\section*{Hydrogen lost between silane shut-off and the end of a quench}

I want the hydrogen coverage that a growth surface carried when its silane was shut off. What I have is the coverage counted after the wafer has cooled. Some hydrogen desorbs while the wafer is still hot, so the count has to be corrected upward. For first-order loss and a constant cooling rate I derive
\begin{equation}
\ln\frac{\theta_{\rm g}}{\theta_{\rm m}}\simeq
\frac{k(T_0)\,k_{\rm B}T_0^2}{E\,q}
\left(1-\frac{2k_{\rm B}T_0}{E}\right),
\label{eq:goal}
\end{equation}
together with bounds on the error. Here $\theta_{\rm g}$ is the coverage at shut-off and $\theta_{\rm m}$ the measured coverage.

\subsection*{Premises and conventions}

Coverage $\theta$ means hydrogen atoms per surface silicon atom. All temperatures in the formulas are absolute. I set $t=0$ at shut-off and use four premises.

\begin{enumerate}
\item From $t=0$ on, no hydrogen reaches the surface. Silane flow stops abruptly, and neither desorbed hydrogen nor background gas adsorbs.
\item Desorption is first order in the total coverage and is the sole loss path:
\begin{equation}
\frac{d\theta}{dt}=-k(T)\,\theta,\qquad
k(T)=\nu\,e^{-E/(k_{\rm B}T)},
\label{eq:rate}
\end{equation}
with constant $\nu>0$ and $E>0$. This $k$ is the rate constant for the loss of hydrogen atoms. The fact that each desorbing molecule removes two atoms is already contained in $\nu$.
\item The surface temperature is uniform and falls linearly from $T_0$ to a final temperature $T_{\rm f}>0$:
\begin{equation}
T(t)=T_0-qt,\qquad q>0,\qquad
0\le t\le t_{\rm f}=\frac{T_0-T_{\rm f}}{q}.
\label{eq:ramp}
\end{equation}
I count $q$ as positive for cooling.
\item The later desorption analysis counts all hydrogen present at $t_{\rm f}$, and none is lost between $t_{\rm f}$ and the analysis. Hence $\theta_{\rm m}=\theta(t_{\rm f})$, while $\theta_{\rm g}=\theta(0)>0$.
\end{enumerate}

\subsection*{From the rate law to an integral over temperature}

I define the accumulated loss exponent
\begin{equation}
K(t)=\int_0^t k\bigl(T(t')\bigr)\,dt'.
\end{equation}
Its derivative is $k(T(t))$, so the product rule and (\ref{eq:rate}) give
\begin{equation}
\frac{d}{dt}\left[\theta\,e^{K}\right]
=e^{K}\left[-k\theta+k\theta\right]=0 .
\end{equation}
The bracket therefore keeps its initial value $\theta_{\rm g}$, and $\theta(t)=\theta_{\rm g}e^{-K(t)}$. The coverage stays positive, so I may take the logarithm of the ratio. I call it $\Lambda$:
\begin{equation}
\Lambda\equiv\ln\frac{\theta_{\rm g}}{\theta_{\rm m}}
=\int_0^{t_{\rm f}}k\bigl(T(t)\bigr)\,dt
=\frac1q\int_{T_{\rm f}}^{T_0}k(T)\,dT .
\label{eq:lambdaT}
\end{equation}
The last step uses $dt=-dT/q$; the minus sign is absorbed by exchanging the limits. Since $k$ does not depend on coverage, neither does $\Lambda$. Under these premises the quench multiplies every starting coverage by the same factor $e^{-\Lambda}$.

To expose the large parameter I substitute
\begin{equation}
x=\frac{E}{k_{\rm B}T},\qquad
dT=-\frac{E}{k_{\rm B}x^2}\,dx,\qquad
x_0=\frac{E}{k_{\rm B}T_0},\qquad
x_{\rm f}=\frac{E}{k_{\rm B}T_{\rm f}} .
\end{equation}
Cooling means $x_{\rm f}>x_0$. The integral becomes
\begin{equation}
\Lambda=\frac{\nu E}{k_{\rm B}q}\int_{x_0}^{x_{\rm f}}
\frac{e^{-x}}{x^2}\,dx
=\frac{\nu E}{k_{\rm B}q}\left[J_2(x_0)-J_2(x_{\rm f})\right],
\label{eq:lambdaJ}
\end{equation}
where
\begin{equation}
J_n(a)=\int_a^\infty\frac{e^{-x}}{x^n}\,dx ,\qquad a>0 .
\end{equation}
No approximation has entered so far.

\subsection*{Expansion with bounds}

Integration by parts, with $-e^{-x}$ as the antiderivative of $e^{-x}$, gives
\begin{equation}
J_n(a)=\left[-\frac{e^{-x}}{x^n}\right]_a^\infty
-n\int_a^\infty\frac{e^{-x}}{x^{n+1}}\,dx
=\frac{e^{-a}}{a^n}-n\,J_{n+1}(a).
\end{equation}
I apply this first with $n=2$ and then with $n=3$:
\begin{equation}
J_2(a)=\frac{e^{-a}}{a^2}-\frac{2e^{-a}}{a^3}+6J_4(a).
\label{eq:twice}
\end{equation}
On the integration range $x\ge a$, so $x^{-n}\le a^{-n}$. The integrand is positive, and therefore
\begin{equation}
0<J_n(a)<\frac{e^{-a}}{a^n}.
\label{eq:jbound}
\end{equation}
With $n=4$ this bounds the remainder in (\ref{eq:twice}):
\begin{equation}
1-\frac2a<a^2e^{a}J_2(a)<1-\frac2a+\frac6{a^2}.
\label{eq:jsqueeze}
\end{equation}

The first term of (\ref{eq:twice}) at $a=x_0$ defines the leading estimate. Inserting $E=x_0k_{\rm B}T_0$ puts it in terms of the rate constant at the growth temperature:
\begin{equation}
\Lambda_0=\frac{\nu E}{k_{\rm B}q}\,\frac{e^{-x_0}}{x_0^2}
=\frac{k(T_0)\,k_{\rm B}T_0^2}{E\,q}.
\label{eq:leading}
\end{equation}

I still have to subtract the part belonging to temperatures below $T_{\rm f}$. By (\ref{eq:jbound}) with $n=2$ and $a=x_{\rm f}$, its size relative to $\Lambda_0$ is less than
\begin{equation}
\delta=\left(\frac{x_0}{x_{\rm f}}\right)^2e^{-(x_{\rm f}-x_0)}
=\frac{k(T_{\rm f})\,T_{\rm f}^2}{k(T_0)\,T_0^2}.
\end{equation}
For the lower bound on $\Lambda$ I subtract the whole of $\delta$. For the upper bound I subtract nothing. Equations (\ref{eq:lambdaJ}) and (\ref{eq:jsqueeze}) then yield
\begin{equation}
1-\frac2{x_0}-\delta<\frac{\Lambda}{\Lambda_0}
<1-\frac2{x_0}+\frac6{x_0^2}.
\label{eq:bounds}
\end{equation}

This identifies the leading relative correction. I hold $r=T_0/T_{\rm f}>1$ fixed and let $x_0$ grow. Then $x_{\rm f}=rx_0$ and $x_0\delta=x_0r^{-2}e^{-(r-1)x_0}\to0$. Subtracting 1 from each part of (\ref{eq:bounds}) and multiplying by $x_0$ leaves both bounds tending to $-2$, so
\begin{equation}
\lim_{x_0\to\infty}x_0\left(\frac{\Lambda}{\Lambda_0}-1\right)=-2 .
\end{equation}
With $1/x_0=k_{\rm B}T_0/E$, this is the correction in (\ref{eq:goal}). It is relative to the logarithm of the coverage ratio. Its effect on the coverage itself follows separately below.

\subsection*{The same result as an equivalent hold time}

I can write the leading estimate as $\Lambda_0=k(T_0)\tau$ with
\begin{equation}
\tau=\frac{k_{\rm B}T_0^2}{Eq}=\frac{T_0}{x_0q}.
\label{eq:tau}
\end{equation}
To leading order, then, the whole quench removes as much hydrogen as a hold of duration $\tau$ at $T_0$. During the time $\tau$ the wafer cools by $q\tau=k_{\rm B}T_0^2/E$, a temperature interval that does not depend on the cooling rate.

The time dependence gives a second route to the factor 2. With $u=t/\tau$, equation (\ref{eq:tau}) gives $qt/T_0=u/x_0$, and
\begin{equation}
\frac{E}{k_{\rm B}T(t)}-x_0
=\frac{x_0}{1-u/x_0}-x_0=\frac{u}{1-u/x_0}.
\end{equation}
Hence
\begin{equation}
\Lambda=\Lambda_0\int_0^{u_{\rm f}}
\exp\left(-\frac{u}{1-u/x_0}\right)du,
\qquad u_{\rm f}=x_0\left(1-\frac{T_{\rm f}}{T_0}\right).
\label{eq:scaled}
\end{equation}
Since $u\le u_{\rm f}<x_0$, the denominator is positive. A first-order expansion of the integrand in $1/x_0$ is
\begin{equation}
\exp\left(-\frac{u}{1-u/x_0}\right)
=e^{-u}\left(1-\frac{u^2}{x_0}+\cdots\right).
\end{equation}
Formal integration from zero to infinity gives $1-2/x_0$, because $\int_0^\infty u^2e^{-u}du=2$. This agrees with the coefficient that the bounds have already established. The minus sign now has a direct reading: the Arrhenius exponent grows faster than linearly as the wafer cools, so desorption dies out sooner than $e^{-t/\tau}$.

The same inequality tells me when the loss happens. For $u>0$ the integrand in (\ref{eq:scaled}) lies below $e^{-u}$. The part of $\Lambda$ accumulated after a time $t_1$ is therefore less than $\Lambda_0e^{-t_1/\tau}$.

\subsection*{Recovering the growth coverage}

The definition of $\Lambda$ gives
\begin{equation}
\theta_{\rm g}=\theta_{\rm m}\,e^{\Lambda}.
\label{eq:recover}
\end{equation}
If I insert $\Lambda_0$ for $\Lambda$, I overestimate $\theta_{\rm g}$ by the factor $e^{\Lambda_0-\Lambda}$, which to first order in $1/x_0$ has the exponent $2\Lambda_0/x_0$. The error in the coverage thus grows with the amount lost, even at fixed $x_0$. I therefore use
\begin{equation}
\Lambda_1=\Lambda_0\left(1-\frac2{x_0}\right).
\end{equation}
From (\ref{eq:bounds}), its error in the recovered coverage obeys
\begin{equation}
e^{-\Lambda_0\delta}<\frac{\theta_{\rm g}}{\theta_{\rm m}e^{\Lambda_1}}
<e^{6\Lambda_0/x_0^2}.
\label{eq:coverror}
\end{equation}

Two sensitivities follow from (\ref{eq:lambdaT}). For a fixed reading $\theta_{\rm m}$ and fixed $\nu$, $E$, $q$ and $T_{\rm f}$, differentiation with respect to the upper limit gives
\begin{equation}
\frac{\partial\ln\theta_{\rm g}}{\partial T_0}=\frac{k(T_0)}{q}.
\label{eq:sensT}
\end{equation}
For a change of $E$ at fixed $\nu$, I differentiate under the integral and use $1/T\ge1/T_0$:
\begin{equation}
-\frac{\partial\ln\theta_{\rm g}}{\partial E}
=\frac1q\int_{T_{\rm f}}^{T_0}\frac{k(T)}{k_{\rm B}T}\,dT
>\frac{\Lambda}{k_{\rm B}T_0}.
\label{eq:sensE}
\end{equation}
An energy set too high therefore makes the recovered coverage too low.

\subsection*{Delay, cooling rate and a pair of quenches}

Suppose cooling starts a time $t_{\rm d}$ after shut-off and the surface stays at $T_0$ meanwhile. The time integral of $k$ then gains the term $k(T_0)t_{\rm d}$, so the total exponent is
\begin{equation}
\Lambda_{\rm total}=k(T_0)\,t_{\rm d}+\Lambda
\simeq k(T_0)\,(t_{\rm d}+\tau).
\end{equation}
A delay equal to $\tau$ doubles the leading exponent.

I can also turn the result into a design rule. Equation (\ref{eq:jbound}) implies $\Lambda<\Lambda_0$. To retain at least a fraction $f$ of the hydrogen, with $0<f<1$, it is sufficient to make $\Lambda_0\le\ln(1/f)$, which means
\begin{equation}
q\ge\frac{k(T_0)\,k_{\rm B}T_0^2}{E\,\ln(1/f)} .
\label{eq:qneed}
\end{equation}

Finally, $\Lambda$ is proportional to $1/q$ at fixed $T_0$ and $T_{\rm f}$, as (\ref{eq:lambdaT}) shows. Let two surfaces with the same $\theta_{\rm g}$ be quenched at different rates $q_1$ and $q_2$, leaving coverages $\theta_1$ and $\theta_2$. With $A=\int_{T_{\rm f}}^{T_0}k\,dT$, each obeys
\begin{equation}
q_i\ln\theta_i=q_i\ln\theta_{\rm g}-A .
\end{equation}
Subtraction removes $A$:
\begin{equation}
\ln\theta_{\rm g}=\frac{q_1\ln\theta_1-q_2\ln\theta_2}{q_1-q_2}.
\end{equation}
This recovers the growth coverage without values for $\nu$ and $E$.

\subsection*{Numerical illustration: a model Si(100) surface}

I take a quench from 600~$^{\circ}$C at 50~K/s, ending at 100~$^{\circ}$C. Adding 273.15~K gives $T_0=$ 873.15~K and $T_{\rm f}=$ 373.15~K. The ramp lasts 10~s. For the model I assume $E=$ 2.5~eV and $\nu=$ 10¹⁵~s$^{-1}$. The made-up reading after the quench is $\theta_{\rm m}=$ 0.10. The coverages below belong to this model and rest on its assumed parameters.

The reduced energy is $x_0=$ 33.2, and the rate constant at shut-off is $k(T_0)=$ 3.72~s$^{-1}$. Equation (\ref{eq:tau}) gives an equivalent hold time $\tau=$ 0.526~s, during which the wafer cools by 26.3~K. The product $k(T_0)\tau$ is $\Lambda_0=$ 1.95. The relative correction $-2/x_0$ is −6.02 percent.

I compare the two estimates with numerical integration of (\ref{eq:scaled}):

\begin{center}
\begin{tabular}{lccc}
 & exponent & fraction retained & $\theta_{\rm g}$ \\
\hline
leading, $\Lambda_0$ & 1.95 & 0.142 & 0.705 \\
corrected, $\Lambda_1$ & 1.84 & 0.160 & 0.627 \\
integral, $\Lambda$ & 1.85 & 0.158 & 0.633
\end{tabular}
\end{center}

The model surface loses more than half of its hydrogen during the quench, so the reading is far from the growth coverage. The leading estimate overstates $\theta_{\rm g}$ by 11.4 percent. The corrected estimate falls short of the integral result, and by (\ref{eq:coverror}) the ratio of the true model coverage to it exceeds unity by less than 1.07 percent. The cut-off at $T_{\rm f}$ contributes a relative amount below $\delta=$ 8.4 × 10⁻²¹ to the exponent.

The error of the leading estimate climbs steeply as the shut-off temperature rises, while the corrected estimate stays close to zero and slightly on the low side. Plotted is the relative deviation of each recovered $\theta_{\rm g}$ from the value given by the integral, with the cooling rate held at 50~K/s, the final temperature at 100~$^{\circ}$C, $E$ at 2.5~eV and $\nu$ at 10¹⁵~s$^{-1}$. At 600~$^{\circ}$C the correction reduces the size of the error from 11.4 percent to 0.95 percent.

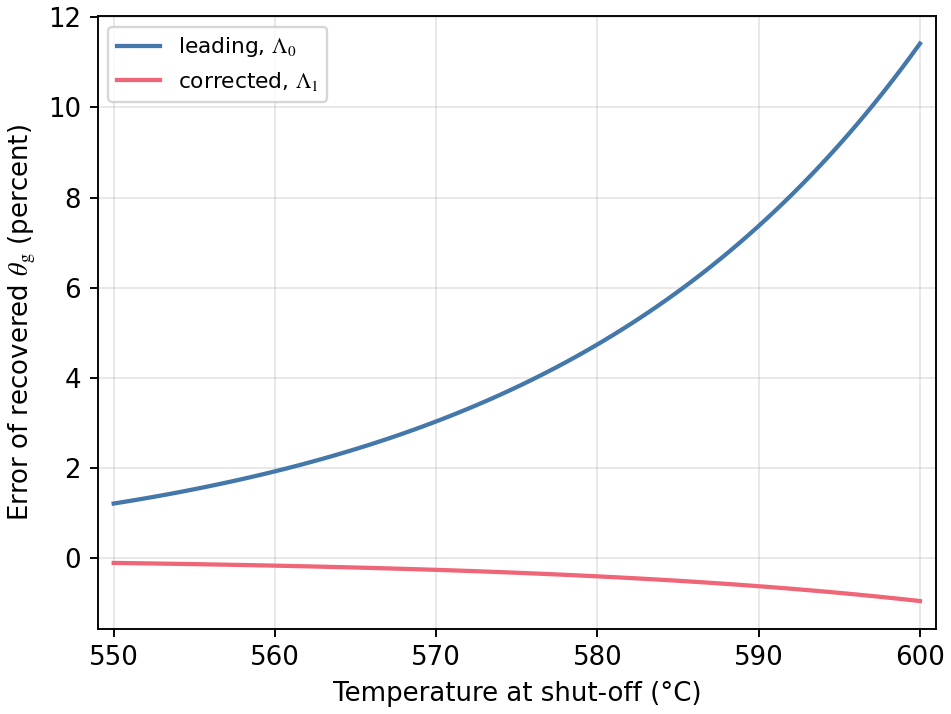

The sensitivities show what the correction demands of its inputs. By (\ref{eq:sensT}), $\ln\theta_{\rm g}$ changes at a rate of 0.0743 per kelvin of error in $T_0$. By (\ref{eq:sensE}), it falls with increasing $E$ at a rate greater than 24.5 per electronvolt at fixed $\nu$.

To retain at least 90 percent of the hydrogen from the same starting temperature, (\ref{eq:qneed}) gives a sufficient cooling rate of 927~K/s. At the stated 50~K/s, the recovered growth coverage is $\theta_{\rm g}=$ 0.633 hydrogen atoms per surface silicon atom, from a reading of 0.10.